Series law for the compressive stiffness of a stacked polishing pad

A polishing pad stack is modelled as three flat layers on a rigid platen: a top pad (layer 1), a pressure-sensitive adhesive (layer 2) and a soft subpad (layer 3). Layer i has thickness hᵢ, Young's modulus Eᵢ and Poisson ratio νᵢ. A uniform pressure p acts on the top surface, and the task is to find how much the stack shortens.

Premises and signs

• Each layer is homogeneous, isotropic and linearly elastic, with Eᵢ > 0 and −1 < νᵢ < 1/2. Strains are small and weight is left out.
• The layers are bonded to each other and to the platen, and the bonds have no thickness of their own. The adhesive counts as a layer.
• The stack is laterally unbounded and uniformly loaded, so every point moves vertically and the horizontal strains are zero.
• Compressive stress, compressive strain and downward displacement are positive.

Step 1. The modulus of one confined layer

Let s be the horizontal stress in a layer and e its vertical strain. Hooke's law for a horizontal direction, with zero horizontal strain, reads

0 = s − ν(s + p), so s = νp/(1 − ν).

Hooke's law for the vertical direction then gives

E e = p − 2νs = p (1 + ν)(1 − 2ν)/(1 − ν).

The ratio p/e is the confined modulus:

M = E(1 − ν)/[(1 + ν)(1 − 2ν)].

At ν = 0 it equals E. As ν approaches 1/2 at fixed E, it grows without bound, because a layer that cannot spread sideways can shorten only by losing volume.

The horizontal stress s can differ from layer to layer, but it is uniform within each layer and there is no shear stress on horizontal or vertical planes. Horizontal equilibrium and the bond conditions are therefore satisfied. A stack of finite width follows the same solution if its side walls supply the pressure s of each layer and exert no vertical friction.

Step 2. Three springs

The strain is uniform within each layer, so the displacements of the layer boundaries fix the whole deformation. Three displacements are needed:

v₁: the top surface
v₂: the boundary between top pad and adhesive
v₃: the boundary between adhesive and subpad

The platen does not move. Per unit area, layer i acts as a spring of stiffness kᵢ = Mᵢ/hᵢ. The potential energy per unit area is

U = ½k₁(v₁ − v₂)² + ½k₂(v₂ − v₃)² + ½k₃v₃² − p v₁.

Setting its three derivatives to zero gives

k₁v₁ − k₁v₂ = p
−k₁v₁ + (k₁ + k₂)v₂ − k₂v₃ = 0
−k₂v₂ + (k₂ + k₃)v₃ = 0.

The determinant of this system is k₁k₂k₃, which is positive, so there is one solution. Adding all three equations gives k₃v₃ = p. The third equation then gives k₂(v₂ − v₃) = p, and the first gives k₁(v₁ − v₂) = p. Hence

v₃ = p/k₃
v₂ = p(1/k₂ + 1/k₃)
v₁ = p(1/k₁ + 1/k₂ + 1/k₃).

With total thickness H = h₁ + h₂ + h₃, the effective modulus is the pressure divided by the mean strain v₁/H:

M_eff = pH/v₁ = (h₁ + h₂ + h₃)/(h₁/M₁ + h₂/M₂ + h₃/M₃).

Step 3. Numbers for a model stack

The pressure is 30 kPa. The thicknesses are given; the Young's moduli and Poisson ratios are assumed, so the results belong to this model stack.

Top pad: h₁ = 2.0 mm, E₁ = 300 MPa, ν₁ = 0.35
Adhesive: h₂ = 0.1 mm, E₂ = 1 MPa, ν₂ = 0.49
Subpad: h₃ = 1.3 mm, E₃ = 5 MPa, ν₃ = 0.2

The confined moduli, the compliances per unit area and the shares of the total compression follow:

Top pad: M₁ = 481 MPa, h₁/M₁ = 0.00415 mm/MPa, share 1.70 %
Adhesive: M₂ = 17.1 MPa, h₂/M₂ = 0.00584 mm/MPa, share 2.39 %
Subpad: M₃ = 5.56 MPa, h₃/M₃ = 0.234 mm/MPa, share 95.9 %

The effective modulus is M_eff = 13.9 MPa. The largest layer strain, p/M₃ in the subpad, is 0.540 %.

Step 4. Comparison with the general statement

Take any number N of layers under the same premises. Vertical equilibrium of the material above any horizontal plane requires the stress on that plane to equal p. Layer i therefore shortens by phᵢ/Mᵢ. The bonds leave no gaps, so these amounts add:

δ = p Σ hᵢ/Mᵢ, and M_eff = pH/δ = (Σ hᵢ)/(Σ hᵢ/Mᵢ).

For N = 3 this is the result of the spring model. The two routes can also be compared in numbers. Inverting the 3 × 3 stiffness matrix gives a top-surface displacement of 7.320 µm, and the general sum gives 7.320 µm.

The law also does not depend on how a layer is subdivided. Cutting the top pad at its midplane replaces k₁ by two springs of stiffness 2k₁. Their compliances add to 1/(2k₁) + 1/(2k₁) = 1/k₁, so v₁ is unchanged.

Step 5. When the subpad dominates

The share of layer i in the compression is (hᵢ/Mᵢ)/Σ(hⱼ/Mⱼ). The subpad supplies more than half when

h₃/M₃ > h₁/M₁ + h₂/M₂.

Softness alone does not decide the matter, since thickness enters with equal weight. With the other model values held fixed, the condition becomes h₃ > M₃(h₁/M₁ + h₂/M₂) = 0.0555 mm. The chosen subpad is thicker than this, so it dominates.

The plot below shows the share of each layer in the compression as the subpad thickness h₃ varies, with h₁ = 2.0 mm, h₂ = 0.1 mm and all elastic constants held at their model values. The subpad's share rises through one half at h₃ = 0.0555 mm, and the model stack, at h₃ = 1.3 mm, lies far to the right of this crossing, where the other two layers contribute little.

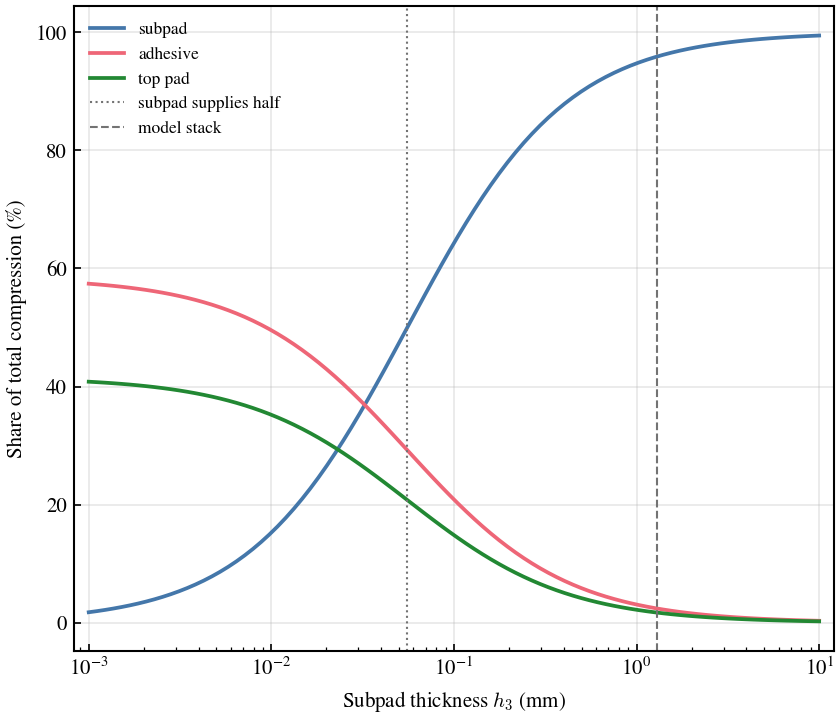

Step 6. What the adhesive does

The adhesive has the lowest Young's modulus of the three layers, yet its confined modulus is higher than that of the subpad. Its Poisson ratio near 1/2 makes the difference. Even so, the 0.1 mm adhesive shortens more than the 2.0 mm top pad.

Suppose E₂ is mistakenly used in place of M₂. The adhesive's computed compression is then too large by the factor M₂/E₂ = 17.1. The total rises from 7.32 µm to 10.1 µm, and the effective modulus falls from 13.9 MPa to 10.1 MPa.

Now compare the stack with one that lacks the adhesive but has the same top pad and subpad. Let H₀ = h₁ + h₃ and let M₀ be the effective modulus without adhesive. The series law gives

1/M_eff = (H₀/M₀ + h₂/M₂)/(H₀ + h₂).

This is a thickness-weighted mean of 1/M₀ and 1/M₂. Adding the adhesive therefore raises the effective modulus when M₂ > M₀. In the model, it rises from 13.86 MPa to 13.93 MPa.

The stiffness per unit area, M_eff/H = 1/Σ(hᵢ/Mᵢ), nevertheless falls, because the adhesive adds a positive term to the sum. It goes from 4.199 MPa/mm to 4.098 MPa/mm. A higher effective modulus can thus accompany a larger compression at the same pressure. To compare stacks of different total thickness by their compression, use Σ(hᵢ/Mᵢ); the modulus M_eff describes the mean strain.